# Linear Herman–Wallis factor of a diatomic fundamental

## Statement

Let a diatomic molecule in a $^1\Sigma$ state have reduced mass $M$ and a smooth Born–Oppenheimer potential $V(r)$ with a single minimum, of nonzero curvature, at the bond length $r_e$. The rotational constant and the harmonic wavenumber, both in wavenumber units, define the small parameter $g$:

$$B_e=\frac{\hbar}{4\pi cMr_e^2},\qquad \omega_e=\frac{1}{2\pi c}\sqrt{\frac{V''(r_e)}{M}},\qquad g=\frac{2B_e}{\omega_e}.$$

With $x=(r-r_e)/r_e$, the component of the dipole moment along the bond is

$$\mu(r)=p_0+p_1x+p_2x^2+\dots,\qquad p_1=r_e\left(\frac{d\mu}{dr}\right)_{r_e}\neq0 .$$

Write $\rho=p_0/p_1$. Reversing the direction chosen for the bond axis changes the sign of every $p_n$ and leaves $\rho$ unchanged. A positive $\rho$ means that the magnitude of the dipole moment grows as the bond is stretched from $r_e$.

A line $(v=0,J)\to(v=1,J')$ of the fundamental is labelled by $m=J+1$ in the R branch ($J'=J+1$) and by $m=-J$ in the P branch ($J'=J-1$). In both branches

$$K\equiv J(J+1)=m(m-1),\qquad K'\equiv J'(J'+1)=m(m+1),\qquad K'-K=2m. \tag{1}$$

Let $u_0$ and $u_1$ be the real, normalised radial functions of the lower and the upper level, and let

$$D(m)=\int_0^\infty u_1\,\mu\,u_0\,dr .$$

The electric dipole line strength, summed over magnetic sublevels and polarisations, is $|m|D(m)^2$, where $|m|$ is the Hönl–London factor. The value $m=0$ belongs to no line. By (1) it gives $K=K'=0$, so $D(0)$ is the transition moment without rotation. The Herman–Wallis factor is defined as $F(m)=D(m)^2/D(0)^2$.

**Result.** For $g\to0$ at fixed $m$, with the shape of the potential and the ratios $p_n/p_1$ for $n\ge2$ held fixed,

$$\frac{D(m)}{D(0)}=1-2g\rho m+\delta,\qquad \delta=O(g^2)+\rho\,O(g^2), \tag{2}$$

where the two order terms do not depend on $\rho$. At fixed $\rho$ the square of (2) is

$$\boxed{F(m)=1-4g\,\frac{p_0}{p_1}\,m+O(g^2)} \tag{3}$$

The term of first order in $g$ contains neither the anharmonic constants nor the curvature of the dipole function. To this order a positive $p_0/p_1$ weakens the R branch and strengthens the P branch, and a negative $p_0/p_1$ does the reverse. The asymmetry of the two branches therefore gives the sign of $p_0/p_1$.

**Large $p_0/p_1$.** If $g\to0$ with the product $g\rho$ held fixed, then $\delta=O(g)$, and (2) gives the squared form

$$F(m)=(1-2g\rho m)^2+O(g). \tag{4}$$

The square vanishes at $m_0=1/(2g\rho)$, which lies on the R side for $\rho>0$ and on the P side for $\rho<0$.

## Scaling and counting of orders

The radial functions obey

$$-\frac{\hbar^2}{2M}\frac{d^2u}{dr^2}+\left[V(r)+\frac{\hbar^2K}{2Mr^2}\right]u=Eu, \tag{5}$$

with $K'$ in place of $K$ for the upper level. From the definitions, $\hbar^2/(2Mr_e^2)=hcB_e$, and the potential measured from its minimum can be written

$$V=\frac{hc\,\omega_e}{2g}\,x^2\left(1+a_1x+a_2x^2+\dots\right).$$

The anharmonic constants $a_n$ describe the shape that is held fixed. Put $s=\sqrt g$ and $x=sq$. In units of $hc\,\omega_e$ the operator in (5) becomes

$$\hat H_K=-\frac12\frac{d^2}{dq^2}+\frac{q^2}{2}\left(1+a_1sq+\dots\right)+\frac{gK}{2(1+sq)^2},$$

and its centrifugal part expands as

$$\frac{gK}{2(1+sq)^2}=\frac{gK}{2}-s^3Kq+\frac32s^4Kq^2-\dots \tag{6}$$

All expansions are understood as asymptotic series in $s$, with $q$ running over the whole real line. At $s=0$ the eigenfunctions are the harmonic oscillator functions $|v\rangle$, whose signs are chosen so that $\langle v+1|q|v\rangle=\sqrt{(v+1)/2}$. The signs of $u_0$ and $u_1$ follow by continuity.

Define the moments

$$X_n(m)=\int u_1\,x^n\,u_0\,dr,\qquad\text{so that}\qquad D(m)=\sum_{n\ge0}p_nX_n(m).$$

Three facts fix their orders.

1. The operator $\hat H_K$ is unchanged when $q$ and $s$ both change sign. Its eigenvalues are therefore even in $s$, and the eigenfunction of level $v$ is multiplied by $(-1)^v$ under this change. Since $x=sq$ is unchanged, every $X_n$ between $v=0$ and $v=1$ is odd in $s$.
2. The factor $x^n=s^nq^n$ makes $X_n$ of order $s^n$ or smaller. With the first fact, $X_n=O(s^3)$ for $n\ge2$, whereas $X_1$ has a nonzero term of order $s$.
3. The constant $gK/2$ in (6) does not alter the eigenfunctions, so rotation first enters them at order $s^3$. The part of $X_n$ that depends on $m$ is thus of order $s^{n+3}$ or smaller. With the first fact, $X_n(m)-X_n(0)=O(s^5)$ for all $n\ge1$.

For $m=0$ the two functions belong to the same operator and are orthogonal, so $X_0(0)=0$. Hence $D(0)=p_1X_1(0)[1+O(g)]$, which is free of $p_0$, and $D(m)-D(0)=p_0X_0(m)+p_1O(s^5)$. Division gives

$$\frac{D(m)}{D(0)}=1+\rho\,\frac{X_0(m)}{X_1(0)}\,[1+O(g)]+O(g^2). \tag{7}$$

The permanent dipole thus contributes through the overlap $X_0$ of the two radial functions. The counting leaves the size and sign of this term open. The two derivations determine it separately.

## First derivation: centrifugal mixing of oscillator states

The leading term of (6) that acts on the eigenfunctions is $-\eta q$, with $\eta=s^3K$ for the lower level and $\eta'=s^3K'$ for the upper level. In first-order Rayleigh–Schrödinger theory, with unperturbed energies $v+\tfrac12$, it changes an oscillator state into

$$|v\rangle+\sum_{k\ne v}\frac{-\eta\,\langle k|q|v\rangle}{v-k}\,|k\rangle .$$

The operator $q$ connects neighbouring levels, with $\langle1|q|0\rangle=1/\sqrt2$ and $\langle2|q|1\rangle=1$. The lower state therefore acquires a part of $v=1$, and the upper state acquires parts of $v=0$ and $v=2$:

$$|\psi_0\rangle=|0\rangle+\frac{\eta}{\sqrt2}\,|1\rangle,\qquad
|\psi_1\rangle=|1\rangle-\frac{\eta'}{\sqrt2}\,|0\rangle+\eta'\,|2\rangle. \tag{8}$$

Both states are normalised to first order in $\eta$ and $\eta'$. The two coefficients that mix $v=0$ with $v=1$ have opposite signs because their energy denominators are opposite.

**The overlap.** Orthonormality of the oscillator states and (1) give

$$\langle\psi_1|\psi_0\rangle=\frac{\eta-\eta'}{\sqrt2}=\frac{s^3(K-K')}{\sqrt2}=-\sqrt2\,m\,s^3 .$$

Each of the two admixtures contains a term in $m^2$. These terms cancel, and the terms linear in $m$ add.

The anharmonic corrections to the states, which (8) omits, do not change this value. Those contributions to the overlap that contain neither $K$ nor $K'$ sum to $X_0(0)=0$. A contribution that contains both an anharmonic constant and a centrifugal term is of order $s\cdot s^3$ or smaller, and the higher terms of (6) also begin at $s^4$. Since $X_0$ is odd in $s$, the order $s^4$ is absent, and

$$X_0(m)=-\sqrt2\,m\,s^3+O(s^5). \tag{9}$$

**The moment of the displacement.** To first order in the admixtures,

$$\langle\psi_1|q|\psi_0\rangle=\langle1|q|0\rangle+\frac{\eta}{\sqrt2}\langle1|q|1\rangle-\frac{\eta'}{\sqrt2}\langle0|q|0\rangle+\eta'\langle2|q|0\rangle .$$

The last three matrix elements join states of equal parity and vanish. Restoring the factor $s$, and allowing for anharmonic corrections in the next odd order, we have

$$X_1=\frac{s}{\sqrt2}+O(s^3). \tag{10}$$

**The transition moment.** The leading terms of (9) and (10) combine to

$$p_0X_0+p_1X_1\simeq-\sqrt2\,m\,s^3p_0+\frac{s\,p_1}{\sqrt2}=p_1\sqrt{\frac g2}\,\bigl(1-2g\rho m\bigr).$$

With the remainders kept, $X_0(m)/X_1(0)=-2gm\,[1+O(g)]$. Inserting this in (7) proves (2), and squaring proves (3).

The sign can be read from the displacement of the oscillator. Completing the square in $q^2/2-\eta q$ puts its centre at $x=g^2K$, so the upper state is displaced from the lower by $2g^2m$. In the R branch the upper function moves outward. Its inner, negative lobe then lies closer to the maximum of the lower function, and the overlap is negative. In the P branch the displacement and the overlap change sign.

## Second derivation: an identity between the two radial equations

This route computes no corrected wave function. Let $E$ and $E'$ be the energies of the lower and the upper level, and let $\tilde\nu=(E'-E)/hc$ be the wavenumber of the line. Multiply equation (5) for $u_1$ by $u_0$, multiply equation (5) for $u_0$ by $u_1$, and subtract the second product from the first. The potential cancels, whatever its form:

$$(E'-E)\,u_1u_0=-\frac{\hbar^2}{2M}\frac{d}{dr}\left(u_0\frac{du_1}{dr}-u_1\frac{du_0}{dr}\right)+\frac{\hbar^2(K'-K)}{2Mr^2}\,u_1u_0 .$$

Integrate from $r=0$ to infinity. The bound-state functions vanish at both ends, and their derivatives are taken to be bounded, so the total derivative contributes nothing. With $K'-K=2m$ and $r=r_e(1+x)$, division by $hc$ gives

$$\tilde\nu\,X_0=2B_e\,m\int_0^\infty\frac{u_1u_0}{(1+x)^2}\,dr. \tag{11}$$

No expansion in $g$ has been made in (11). For $m=0$ it reduces to the orthogonality of the two vibrational states. For $m\ne0$ it expresses their overlap through the matrix element of $1/r^2$.

Now expand $(1+x)^{-2}=1-2x+3x^2-4x^3+\dots$ under the integral. The first term reproduces the overlap and can be moved to the left side:

$$(\tilde\nu-2B_em)\,X_0=-4B_e\,m\left(X_1-\tfrac32X_2+2X_3-\dots\right). \tag{12}$$

Two estimates reduce this relation. First, the scaled eigenvalues are even in $s$ and tend to $v+\tfrac12$, so $\tilde\nu=\omega_e[1+O(g)]$. Since $2B_em=g\,m\,\omega_e$, the factor on the left is also $\omega_e[1+O(g)]$. Second, $X_n/X_1=O(g)$ for $n\ge2$, so the bracket on the right is $X_1[1+O(g)]$. Therefore

$$\frac{X_0(m)}{X_1(m)}=-\frac{4B_e}{\omega_e}\,m\,[1+O(g)]=-2gm\,[1+O(g)]. \tag{13}$$

By (13) the permanent dipole acts on the line $m$ as a change of the dipole derivative:

$$p_0X_0+p_1X_1=\bigl\{p_1-2gm\,p_0\,[1+O(g)]\bigr\}\,X_1(m).$$

The third fact of the order counting gives $X_1(m)=X_1(0)[1+O(g^2)]$, so (13) may be inserted in (7). This proves (2) again, and with it (3). In this route the coefficient $4g=8B_e/\omega_e$ is the product of $B_e/\omega_e$ and three factors of 2: one from $K'-K=2m$, one from the slope of $(1+x)^{-2}$, and one from squaring the amplitude.

## What each route assumes

**Common premises.** Both routes treat a single $^1\Sigma$ state whose potential and dipole function do not depend on $J$, so that rotation enters through the centrifugal term of (5) alone. Both take $V$ and $\mu$ to be smooth about $r_e$, with $p_1\neq0$. Both use the limit $g\to0$ at fixed $m$, $a_n$ and $p_n/p_1$ ($n\ge2$), and both rely on the order counting that leads to (7). For the squared form (4) this means that $p_0$ is large compared with $p_1$ while the higher dipole coefficients stay of the order of $p_1$ or smaller.

**The mixing route** assumes that the radial functions can be expanded in oscillator states and that the admixtures in (8) are small, that is, $g^{3/2}K\ll1$ and $g^{3/2}K'\ll1$. It uses the equal spacing of the oscillator levels and the values of the matrix elements of $q$. In return it gives $X_0$ and $X_1$ separately, and so the absolute moment $D(0)=p_1\sqrt{g/2}\,[1+O(g)]$. It also identifies the mixing of $v=0$ and $v=1$ as the source of the linear term, since the $v=2$ part of the upper state drops out of both moments.

**The identity route** assumes, as far as (11), that the two functions are bound solutions of (5) in the same potential and that the boundary term vanishes. Equation (11) therefore holds for any $g$ and any anharmonicity. The harmonic limit enters afterwards, through the two estimates applied to (12). This route needs no value of an oscillator matrix element, and it gives the ratio $X_0/X_1$ without giving either moment.

## Finding the ratio from a pair of lines

Take the lines R($J$) and P($J$), which start from the same lower level $J\ge1$. Suppose that its magnetic sublevels are equally populated and that $v=1$ is empty. The integrated absorption coefficient $S$ of a line is then proportional to $\tilde\nu\,|m|\,F(m)$ times the population per sublevel. The population cancels in the reduced ratio

$$Q_J=\frac{S_R/[(J+1)\,\tilde\nu_R]}{S_P/(J\,\tilde\nu_P)}=\frac{F(J+1)}{F(-J)}=1-4g\rho\,(2J+1)+O(g^2). \tag{14}$$

If the squared form (4) is used instead, and both amplitudes $1-2g\rho m$ are positive, then

$$\sqrt{Q_J}=\frac{1-2g\rho\,(J+1)}{1+2g\rho J},\qquad\text{so}\qquad
\rho=\frac{1}{2g}\,\frac{1-\sqrt{Q_J}}{J+1+J\sqrt{Q_J}}. \tag{15}$$

In either form $\rho$ has the sign of $1-Q_J$. The signs of $p_0$ and $p_1$ separately remain undetermined, because reversing both leaves $F$ unchanged.

## Two models with the masses of HBr and HI

Model A has the atomic masses 1.008 amu and 78.918 amu, and model B has 1.008 amu and 126.904 amu. Each has a linear dipole function $p_0+p_1x$. The bond lengths, harmonic wavenumbers and ratios $\rho$ below are assumed round values, so the results describe the models and not the real molecules.

| Quantity | Model A | Model B |
|---|---|---|
| $r_e$ (Å), assumed | 1.4 | 1.6 |
| $\omega_e$ (cm⁻¹), assumed | 2600 | 2300 |
| $\rho$, assumed | 1.5 | −5 |
| $B_e$ (cm⁻¹) | 8.64 | 6.58 |
| $g$ | 0.00665 | 0.00573 |
| Linear coefficient $-4g\rho$ | −0.0399 | 0.115 |

For the potential assume the Kratzer form $V=hc\,\omega_e\,x^2/[2g(1+x)^2]$, which has $a_1=-2$ and allows $F$ to be evaluated without expansion. With $y=r/r_e$, equation (5) has the solutions

$$u_0=N_0\,y^{\lambda}e^{-\kappa_0y},\qquad u_1=N_1\,y^{\lambda'}e^{-\kappa_1y}\,(\kappa_1y-\lambda').$$

Here $\lambda=\tfrac12+\sqrt{\tfrac14+K+g^{-2}}$, and $\lambda'$ is the same expression with $K'$. The decay constants are $\kappa_0=1/(g^2\lambda)$ and $\kappa_1=1/[g^2(\lambda'+1)]$. Normalisation in $y$ gives

$$N_0^2=\frac{(2\kappa_0)^{2\lambda+1}}{\Gamma(2\lambda+1)},\qquad N_1^2=\frac{2\,(2\kappa_1)^{2\lambda'+1}}{(\lambda'+1)\,\Gamma(2\lambda'+1)} .$$

With $A=\lambda+\lambda'+1$ and $b=\kappa_0+\kappa_1$, Euler's integral for the gamma function yields

$$I_n=\int_0^\infty u_1\,y^n\,u_0\,dy=N_0N_1\,\frac{\Gamma(A+n)}{b^{A+n}}\left[\frac{\kappa_1(A+n)}{b}-\lambda'\right].$$

Since $x=y-1$, the transition moment is $D(m)=p_0I_0+p_1(I_1-I_0)$. The table compares the resulting factor with (3) and (4), each taken without its remainder.

| Model | $m$ | Linear form (3) | Squared form (4) | Kratzer $F(m)$ |
|---|---|---|---|---|
| A | −6 | 1.239 | 1.254 | 1.257 |
| A | −3 | 1.120 | 1.123 | 1.124 |
| A | 3 | 0.880 | 0.884 | 0.884 |
| A | 6 | 0.761 | 0.775 | 0.777 |
| B | −6 | 0.313 | 0.431 | 0.438 |
| B | −3 | 0.656 | 0.686 | 0.690 |
| B | 3 | 1.344 | 1.373 | 1.369 |
| B | 6 | 1.687 | 1.805 | 1.795 |

The P lines are enhanced in model A and the R lines in model B, in agreement with the signs of $\rho$. In every row the squared form is closer to the Kratzer value than the linear form. For model B the squared form vanishes at $m_0$ = −17.5, and the Kratzer moment changes sign between $m=-15$ and $m=-20$.

The plot below shows the Kratzer factor, with $m$ treated as continuous, for model A ($g$ = 0.00665, $\rho$ = 1.5) and model B ($g$ = 0.00573, $\rho$ = −5), together with the forms (3) and (4) for model B. The two models pass through $F(0)=1$ with slopes of opposite sign. In model B the squared form follows the Kratzer curve through its minimum near $m_0$, whereas the linear form holds only at small $|m|$ and becomes negative below $m$ = −8.7.

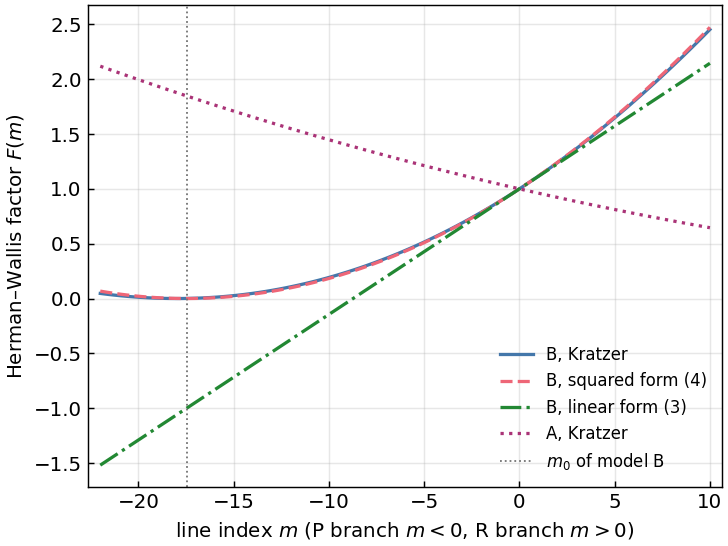

For the pair R(3) and P(3), the Kratzer factors give $Q_3$ = 0.754 in model A and $Q_3$ = 2.18 in model B. Solving the linear relation (14) for $\rho$ returns 1.32 and −7.37, both with the correct sign. Equation (15) returns 1.50 and −4.94, against the assumed values 1.5 and −5.